# Critical and complete wetting of an antiphase boundary: solution key

## Problem

An antiphase boundary in an ordered Cu$_3$Au crystal is modelled as two order–disorder interfaces that enclose a disordered layer of thickness $l(\mathbf x)$, where $\mathbf x$ is a point of the two-dimensional boundary plane. The forces are short-ranged with decay length $\xi$. Find how the parallel correlation length $\xi_\parallel$ diverges at critical wetting, and how the mean thickness grows at complete wetting. Treat the interface potential to linear order in the functional renormalisation group, and confirm the result by a second method.

## Model and conventions

Let the interfaces have heights $l_1,l_2$ and equal stiffness $\Sigma_0$. With $l=l_2-l_1$ and $M=(l_1+l_2)/2$,

$$\frac{\Sigma_0}{2}\left[(\nabla l_1)^2+(\nabla l_2)^2\right]=\Sigma_0(\nabla M)^2+\frac{\Sigma_0}{4}(\nabla l)^2 .$$

The potential depends on $l$ alone, so $M$ decouples and the thickness has stiffness $\Sigma=\Sigma_0/2$:

$$H[l]=\int d^2x\left[\frac{\Sigma}{2}(\nabla l)^2+W_0(l)\right],\qquad |\mathbf q|<\Lambda .$$

With $\lambda=l/\xi$, the potential is

$$W_0=\begin{cases} w, & \lambda<0,\\ hl+a\,e^{-\lambda}+b\,e^{-2\lambda}, & \lambda>0,\end{cases}\qquad b>0,\; w>0,\; h\ge 0 .$$

The step $w$ represents the wall that opposes crossing of the interfaces. Its height is finite because a theory linear in $W_0$ needs a finite average. The field $h$ is the excess free energy per volume of the disordered phase. Define

$$\omega=\frac{k_BT}{4\pi\Sigma\xi^2},\qquad \epsilon=\Sigma\Lambda^2\xi^2,\qquad \kappa_*=\sqrt{2/\omega}.$$

Critical wetting means $h=0$ with $a$ approaching its transition value $a_c$ from below, and $\xi_\parallel\sim|a-a_c|^{-\nu_\parallel}$. Complete wetting means $h\to0^+$ at fixed $a>0$. Inside logarithms, $a$, $b$, $w$ and $h$ are measured in fixed units. The borderline values $\omega=1/2$ and $\omega=2$ are excluded.

## Derivation 1: linear flow and its eigenfunctions

**Flow equation.** Integrate out the modes with $\Lambda e^{-\delta t}<q<\Lambda$. They have variance

$$\frac{k_BT}{\Sigma}\int_{\rm shell}\frac{d^2q}{(2\pi)^2}\frac1{q^2}=\frac{k_BT}{2\pi\Sigma}\,\delta t=2\omega\xi^2\,\delta t .$$

To first order in $W$, their effect is to average $W$, which adds half this variance times $\partial_l^2W$. Restoring the cutoff by $\mathbf x=e^{\delta t}\mathbf x'$ multiplies $W$ by $e^{2\delta t}$ and leaves the gradient term unchanged in a two-dimensional plane. Hence

$$\partial_tW=2W+\omega\,\partial_\lambda^2W .$$

Each $e^{-\kappa\lambda}$ is an eigenfunction with eigenvalue $2+\omega\kappa^2$.

**Matching.** Stop the flow at $t_*$, where the curvature at the minimum satisfies $\partial_\lambda^2W_{t_*}=\epsilon$. The rescaled correlation length is then $1/\Lambda$, so

$$\xi_\parallel=e^{t_*}/\Lambda .$$

The starting curvature is taken to be below $\epsilon$.

**Solution at $h=0$.** The transform

$$F(\kappa)=\int_{-\infty}^{\infty}W_0\,e^{\kappa\lambda}d\lambda=\frac w\kappa+\frac a{1-\kappa}+\frac b{2-\kappa}$$

converges for $0<\operatorname{Re}\kappa<1$. Inverting it and letting each eigenfunction grow gives

$$W_t(\lambda)=\int_{c-i\infty}^{c+i\infty}\frac{d\kappa}{2\pi i}\,F(\kappa)\,e^{(2+\omega\kappa^2)t-\kappa\lambda},\qquad 0<c<1 .$$

The exponent has its saddle at $\kappa_s=\lambda/(2\omega t)$. Moving the vertical contour to the saddle picks up the poles at 1 and 2 when they are crossed:

$$W_t=\Theta(\kappa_s-1)\,a\,e^{(2+\omega)t-\lambda}+\Theta(\kappa_s-2)\,b\,e^{(2+4\omega)t-2\lambda}+S,$$

$$S\simeq\frac{F(\kappa_s)}{\sqrt{4\pi\omega t}}\,e^{2t-\lambda^2/(4\omega t)} ,$$

for large $t$ and $\kappa_s$ away from the poles. The exponent of the pole term $n=1,2$ exceeds that of $S$ by $(\lambda-2n\omega t)^2/(4\omega t)$. A pole term, once present, therefore dominates the part of $S$ that has the same amplitude.

**Regime I: $\omega<1/2$.** Let $a<0$ and suppose $\kappa_s>2$. The two pole terms give a minimum at

$$\lambda=\ln\frac{2b}{|a|}+3\omega t,\qquad \partial_\lambda^2W_t=\frac{a^2}{2b}\,e^{2(1-\omega)t}.$$

Setting the curvature equal to $\epsilon$ gives

$$e^{t_*}=\left(\frac{2b\epsilon}{a^2}\right)^{1/[2(1-\omega)]},\qquad \nu_\parallel=\frac1{1-\omega}.$$

To leading order $\ln(1/|a|)=(1-\omega)t_*$, so $\lambda=(1+2\omega)t_*$ and $\kappa_s=(1+2\omega)/(2\omega)$. This exceeds 2 precisely when $\omega<1/2$. The remaining term $S$ is exponentially smaller than the repulsive pole term, so the solution is consistent.

**Regime II: $1/2<\omega<2$.** Now suppose $1<\kappa_s<2$. The attraction is still a pole term, but the repulsion is $S$, whose amplitude tends to $w/\kappa_s+b/(2-\kappa_s)>0$ as $a\to0$. To leading order, differentiating $S$ multiplies it by $-\kappa_s$. At the minimum,

$$|a|e^{(2+\omega)t-\lambda}=\kappa_sS,\qquad \partial_\lambda^2W_t=(\kappa_s-1)\,|a|e^{(2+\omega)t-\lambda}=\epsilon .$$

Thus $S$ is of order one at $t_*$. Up to terms of order $\ln t_*$,

$$\lambda=\sqrt{8\omega}\,t_*,\qquad \kappa_s=\kappa_*,\qquad \ln\frac1{|a|}=(2+\omega-\sqrt{8\omega})\,t_*=(\sqrt2-\sqrt\omega)^2t_* .$$

Therefore

$$\nu_\parallel=\frac1{(\sqrt2-\sqrt\omega)^2},$$

and $1<\kappa_*<2$ is the condition $1/2<\omega<2$. In regimes I and II a potential with $a\ge0$ and $h=0$ has no binding minimum, so $a_c=0$.

**Regime III: $\omega>2$.** Here $\kappa_*<1$, and the relevant saddle crosses no pole. The sign of $W_t$ is set by $F$. For $a<0$ the product

$$(1-\kappa)F(\kappa)=w\frac{1-\kappa}{\kappa}+a+b\frac{1-\kappa}{2-\kappa}$$

decreases on $0<\kappa<1$ from $+\infty$ to $a$. So $F$ has one zero $\kappa_0$ there, and $f=-F'(\kappa_0)>0$. Write $\lambda=2\omega\kappa_0t+y$ with $y$ fixed. Since $F(\kappa_s)$ is now of order $1/t$, the next saddle term $-F''/(4\omega t)$ must be kept:

$$W_t\simeq-\frac{e^{\Delta t}}{t^{3/2}\sqrt{4\pi\omega}}\left[\frac{fy}{2\omega}+\frac{F''(\kappa_0)}{4\omega}\right]e^{-\kappa_0y},\qquad \Delta=2-\omega\kappa_0^2 .$$

This has one minimum in $y$, with curvature $A\,t^{-3/2}e^{\Delta t}$ and $A>0$ independent of $t$. For $\Delta<0$ the curvature decays and the layer unbinds. For $\Delta>0$ it finally grows. The transition is at $\Delta=0$, that is $\kappa_0=\kappa_*$ and $F(\kappa_*)=0$:

$$a_c=-(1-\kappa_*)\left[\frac w{\kappa_*}+\frac b{2-\kappa_*}\right]<0 .$$

Matching gives $\Delta t_*-\tfrac32\ln t_*=O(1)$, whence

$$\ln(\Lambda\xi_\parallel)\simeq\frac3{2\Delta}\ln\frac1\Delta,\qquad \Delta\propto|a-a_c| .$$

This is an essential singularity: $\xi_\parallel$ grows faster than every power of $1/|a-a_c|$, so $\nu_\parallel=\infty$.

**Complete wetting, $\omega<2$.** The average of the field term is $e^{2t}hl$ plus a wall correction of the same Gaussian form as $S$, with an amplitude proportional to $h$. For $a>0$ and $\kappa_s>1$, the leading terms are

$$W_t\simeq e^{2t}\left[h\xi\lambda+a\,e^{\omega t-\lambda}\right].$$

The minimum has $a\,e^{\omega t-\lambda}=h\xi$ and curvature $e^{2t}h\xi$. Hence $t_*=\tfrac12\ln(\epsilon/h\xi)$ and

$$\lambda=\ln\frac a{h\xi}+\omega t_*\quad\Longrightarrow\quad l\simeq\xi\left(1+\frac\omega2\right)\ln\frac1h .$$

Here $\kappa_s=(2+\omega)/(2\omega)$, which exceeds 1 for $\omega<2$. The $b$ pole is present for $\omega<2/3$ alone. Its ratio to the $a$ term is of order $e^{(2\omega-2)t_*}$, which then vanishes as $h\to0$.

## Derivation 2: variational free energy and Gaussian probabilities

**Trial Hamiltonian.** Use the Gibbs–Bogoliubov inequality with

$$H_{\rm tr}=\frac\Sigma2\int d^2x\left[(\nabla l)^2+m^2(l-\bar l)^2\right],\qquad m=\frac1{\xi_\parallel}.$$

The trial variance is

$$\sigma^2=\frac{k_BT}{\Sigma}\int_{q<\Lambda}\frac{d^2q}{(2\pi)^2}\frac1{q^2+m^2}=\omega\xi^2\ln\left(1+\frac{\Lambda^2}{m^2}\right).$$

The upper bound on the free energy per area is

$$\mathcal F=f_{\rm tr}(m)-\frac\Sigma2m^2\sigma^2+U(\bar l,\sigma^2),\qquad U=\langle W_0(l)\rangle_{\rm tr}.$$

The Gaussian trial model obeys $\partial f_{\rm tr}/\partial m^2=\Sigma\sigma^2/2$, and a Gaussian average obeys $\partial U/\partial\sigma^2=\tfrac12\partial_{\bar l}^2U$. Stationarity in $\bar l$ and $m^2$ therefore requires

$$\partial_{\bar l}U=0,\qquad \partial_{\bar l}^2U=\Sigma m^2 .$$

No rescaling and no matching prescription enters. Set $s=\ln(\Lambda\xi_\parallel)$ and $\bar\lambda=\bar l/\xi$. For $m\ll\Lambda$, $\sigma^2=2\omega\xi^2s$, and the second condition reads $\partial_{\bar\lambda}^2U=\epsilon e^{-2s}$.

**Averages.** Completing squares at $h=0$ gives

$$U=wP_0+a\,e^{\omega s-\bar\lambda}P_1+b\,e^{4\omega s-2\bar\lambda}P_2,$$

$$P_0=\tfrac12\operatorname{erfc}\frac{\bar\lambda}{\sqrt{4\omega s}},\qquad P_n=\tfrac12\operatorname{erfc}\frac{2n\omega s-\bar\lambda}{\sqrt{4\omega s}}\quad(n=1,2).$$

$P_n$ is the probability that a Gaussian variable centred at $\bar\lambda-2n\omega s$ is positive. It tends to 1 if the centre is positive. Otherwise it decays as $\exp[-(2n\omega s-\bar\lambda)^2/(4\omega s)]$, up to powers of $s$.

**Critical wetting for $\omega<2$.** Put $\bar\lambda=\rho s$ and $|a|=e^{-s/\nu_\parallel}$, again to leading logarithmic order. Take $\rho>2\omega$, so that $P_1\to1$. The repulsion then behaves as $e^{-r(\rho)s}$ with

$$r(\rho)=\begin{cases}2\rho-4\omega,&\rho>4\omega,\\ \rho^2/(4\omega),&2\omega<\rho<4\omega.\end{cases}$$

The first line comes from $b$ with $P_2\to1$. In the second line $b$ and $w$ give the same exponent. Let $p=dr/d\rho$, so $p=2$ or $p=\rho/(2\omega)$, and $p>1$ in both cases. If the attractive energy has size $X$, force balance makes the repulsive energy $X/p$, and the curvature is $(p-1)X$. Both energies must hence scale as $e^{-2s}$:

$$r(\rho)=2,\qquad \frac1{\nu_\parallel}=2+\omega-\rho .$$

- For $\omega<1/2$, the first line gives $\rho=1+2\omega>4\omega$ and $1/\nu_\parallel=1-\omega$.
- For $1/2<\omega<2$, the second line gives $\rho=\sqrt{8\omega}$, which lies between $2\omega$ and $4\omega$, and $1/\nu_\parallel=(\sqrt2-\sqrt\omega)^2$.

The bound state lowers $\mathcal F$. For $m\ll\Lambda$ the harmonic terms cost $k_BTm^2/(8\pi)=\tfrac12\omega\Sigma\xi^2m^2$ relative to $m=0$. The potential contributes $-X+X/p=-\Sigma\xi^2m^2/p$. The sum is proportional to $\omega/2-1/p$. With $p=2$ this is negative for $\omega<1$, which covers regime I. With $p=\kappa_*$ it is negative for $\omega<2$, which covers regime II.

**Critical wetting for $\omega>2$.** Follow the stationary point with finite $m$. Write $\bar\lambda=2\omega\kappa_*s+y$. Since $\omega\kappa_*^2=2$,

$$e^{2s}U=\frac{e^{-\kappa_*y}}{\sqrt{4\pi\omega s}}\int_{-\infty}^{\infty}W_0(x)\,e^{\kappa_*x}\,e^{-(x-y)^2/(4\omega s)}dx ,$$

where $x$ is the thickness in units of $\xi$. The weighted integral of $W_0$ converges because $0<\kappa_*<1$. Let

$$\varphi=-\int W_0e^{\kappa_*x}dx,\qquad g=-\int xW_0e^{\kappa_*x}dx,\qquad j=\int x^2W_0e^{\kappa_*x}dx .$$

Expanding the last Gaussian factor for $|y|\ll\sqrt s$ yields

$$e^{2s}U\simeq-\frac{g\,e^{-\kappa_*y}}{2\omega\sqrt{4\pi\omega}\,s^{3/2}}\,(y+Y),\qquad Y=\frac{2\omega s\varphi}{g}+\frac j{2g}.$$

Near $\varphi=0$, $g>0$: the weighted potential is positive at small $x$, negative at large $x$ and changes sign once, so a vanishing weighted integral implies a negative weighted first moment. The minimum is at $y=1/\kappa_*-Y$, and the curvature condition becomes

$$\frac{g\kappa_*}{2\omega\sqrt{4\pi\omega}}\,s^{-3/2}e^{\kappa_*Y-1}=\epsilon .$$

It requires $\kappa_*Y=\tfrac32\ln s+O(1)$, hence

$$\ln(\Lambda\xi_\parallel)=s\simeq\frac{3g}{4\omega\kappa_*\varphi}\ln\frac1\varphi .$$

Consistently, $y=O(\ln s)\ll\sqrt s$. The transition is at $\varphi=0$, and $\varphi=(a_c-a)/(1-\kappa_*)$ because $W_0$ is linear in $a$. The first derivation agrees: to first order $\kappa_0=\kappa_*-\varphi/g$, so $\Delta=2\omega\kappa_*\varphi/g$.

**Complete wetting for $\omega<2$.** Force balance equates $h\xi$ and $a\,e^{\omega s-\bar\lambda}$. The curvature equals the latter, so both equal $\epsilon e^{-2s}$. Then $s=\tfrac12\ln(1/h)$ and $\bar\lambda=(2+\omega)s$, up to constants. This gives $l\simeq\xi(1+\omega/2)\ln(1/h)$. The centre $\bar\lambda-2\omega s=(2-\omega)s$ is positive, which justifies $P_1\to1$.

## Result

| Range | Transition | Divergence at critical wetting |
|---|---|---|
| $\omega<1/2$ | $a_c=0$ | $\nu_\parallel=1/(1-\omega)$ |
| $1/2<\omega<2$ | $a_c=0$ | $\nu_\parallel=1/(\sqrt2-\sqrt\omega)^2$ |
| $\omega>2$ | $a_c<0$ | $\ln\xi_\parallel\propto\lvert a-a_c\rvert^{-1}\ln(1/\lvert a-a_c\rvert)$ |

For complete wetting with $\omega<2$, $l\simeq\xi(1+\omega/2)\ln(1/h)$.

A straight fall up to $\omega=1/2$ gives way to a curve that flattens towards zero at $\omega=2$ in the plot of the inverse exponent $1/\nu_\parallel$ for critical wetting ($h=0$) against $\omega$. The laws of regimes I and II join there without a kink, and in regime III the inverse exponent stays at zero, which stands for the essential singularity.

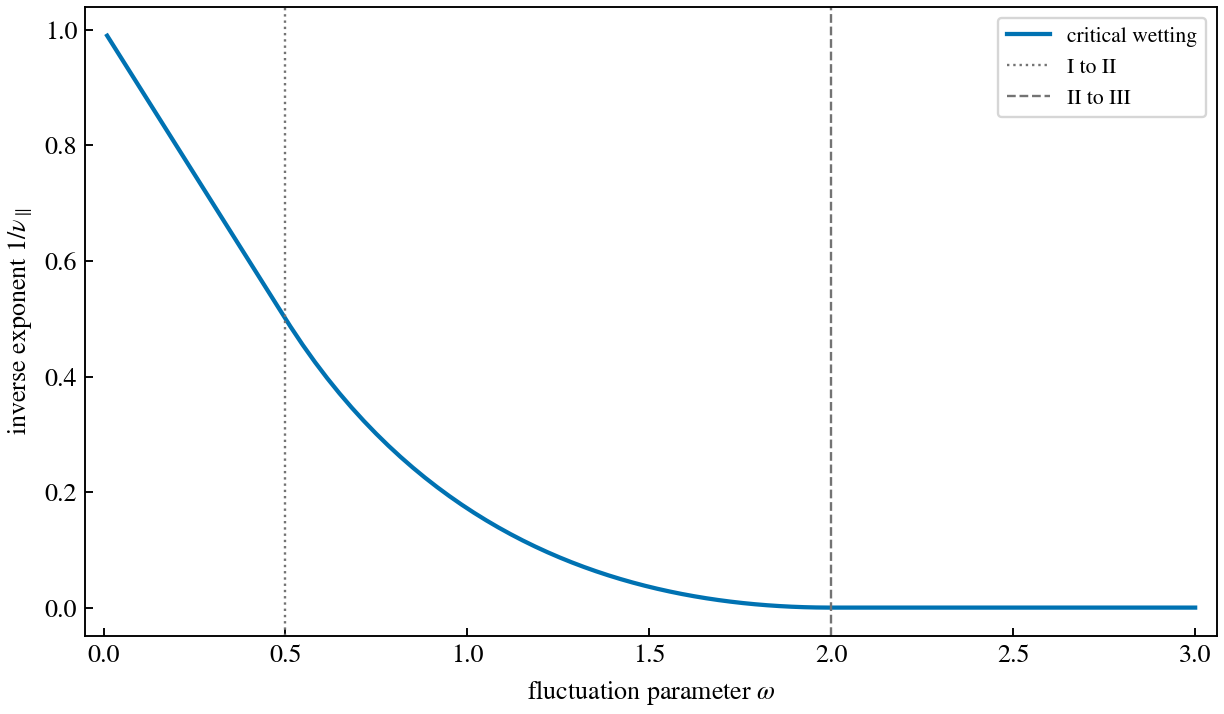

## Numerical case

The lattice constant of Cu$_3$Au is 3.75 Å (compiled value, Nepal 2019, temperature not stated); it serves as the length unit of the model. Take $T=$ 650 K, an assumed decay length $\xi$ of 2 lattice constants and an assumed stiffness $\Sigma_0=$ 0.004 J/m$^2$ for each interface. Then $\xi=$ 0.750 nm, $\Sigma=$ 0.00200 J/m$^2$ and

$$\omega=0.635,\qquad \nu_\parallel=2.62.$$

The model lies in regime II. In the asymptotic critical regime, a tenfold reduction of $|a|$ multiplies $\xi_\parallel$ by 420. In the complete-wetting regime with $a>0$, a tenfold reduction of $h$ thickens the disordered layer by

$$\xi\left(1+\frac\omega2\right)\ln10=2.28\ \text{nm},$$

or 6.07 lattice constants. These values belong to the model with its assumed $\xi$ and $\Sigma_0$.

## What each route assumes

**Both routes** assume a constant stiffness, a sharp cutoff, short-range forces of the stated form, a finite wall step with $w>0$, $b>0$, and $\xi_\parallel\Lambda\gg1$. The exponents are leading asymptotic results.

**Derivation 1** drops all terms of second and higher order in $W$ from the flow. It also assumes that the flow may be stopped when the rescaled curvature reaches $\Sigma\Lambda^2$, and it identifies the correlation length there.

**Derivation 2** keeps the full $W_0$ in the variational bound but restricts the thickness fluctuations to one Gaussian distribution with a uniform mean and a single mass $m$. The relation between curvature and $\xi_\parallel$ follows from stationarity. For $\omega>2$ it assumes that the stationary point with finite $m$ represents the bound layer.

The agreement has a definite origin: the linear flow averages $W_0$ over a Gaussian of variance $2\omega\xi^2t$, and the trial model does so with variance $2\omega\xi^2s$. Matching and stationarity then impose the same curvature condition at $t_*=s$.